# Choosing a donor density for a graphene–silicon contact

A contact between p-type graphene and n-type silicon must block current up to 15 V of reverse bias. Leakage grows exponentially as the barrier $\Phi$ falls, so the design needs a real barrier of at least 0.45 eV. The curves are calculated for an ideal interface at 300 K. Reserving 0.07 eV for what they omit puts the floor for the calculated barrier at 0.52 eV. Which donor density $N_D$ meets it?

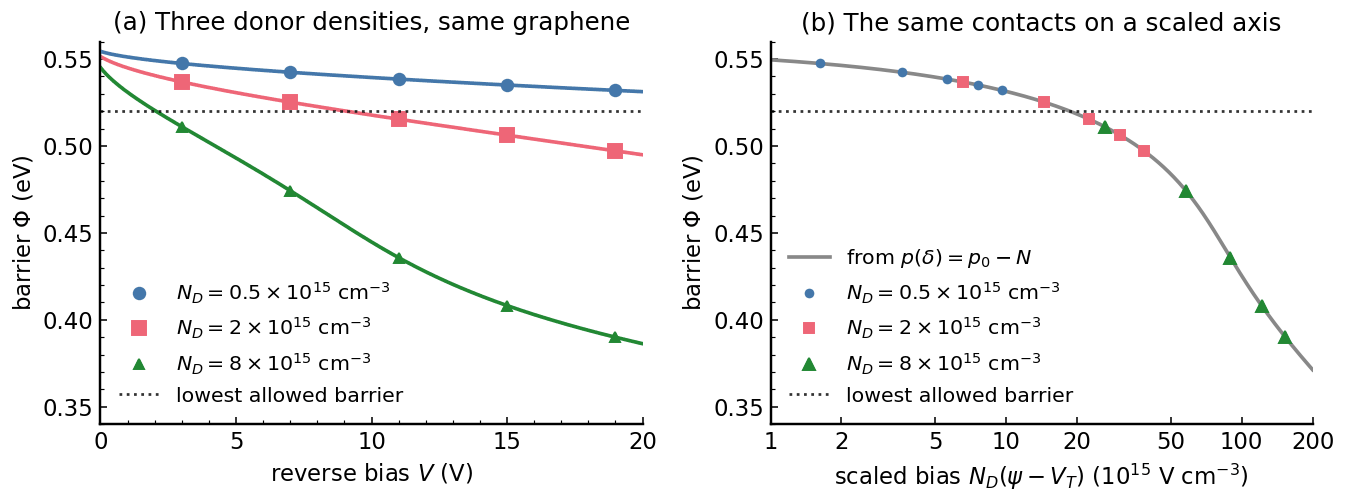

1. **In (a), every curve falls, and the green one falls most.** Reverse bias uncovers more positive donors in the silicon, and electrons entering the graphene balance them. Graphene has few states per unit energy, so these electrons raise its Fermi level and lower the barrier.

2. **Read the voltages where green and salmon cross the dotted line.** Add 0.25 V to each for the built-in band bending, then multiply by $N_D$. The two products nearly agree: four times the donors leaves about a quarter of the voltage.

3. **In (b), all the markers share one curve.** The electrons transferred per area, $N$, depend only on $N_D(\psi-V_T)$, where $\psi$ is the band bending and $V_T=0.026$ V the thermal voltage. The graphene's holes, $p=p_0-N$, then fix its Fermi level, $\delta$ below the Dirac point. The fixed charge $p_0$ is the same for all three.

4. **The grey curve meets the dotted line once.** That crossing is the whole budget. Read it and divide by 15.2 V, the value of $\psi-V_T$ at 15 V bias. The quotient is the highest allowed $N_D$, a little above $10^{15}$ cm⁻³.

**Choice:** take $N_D=1\times10^{15}$ cm⁻³, which sits at 15.2 on the scaled axis, to the left of the crossing. Going much lower costs thickness: the depletion layer is already about 4.4 µm wide at 15 V, and the silicon must have room for it.

The reserve is well used. At this density and 15 V, a 0.3 nm interface gap takes about 0.024 eV and the image force at most 0.029 eV. The rest allows for tunnelling.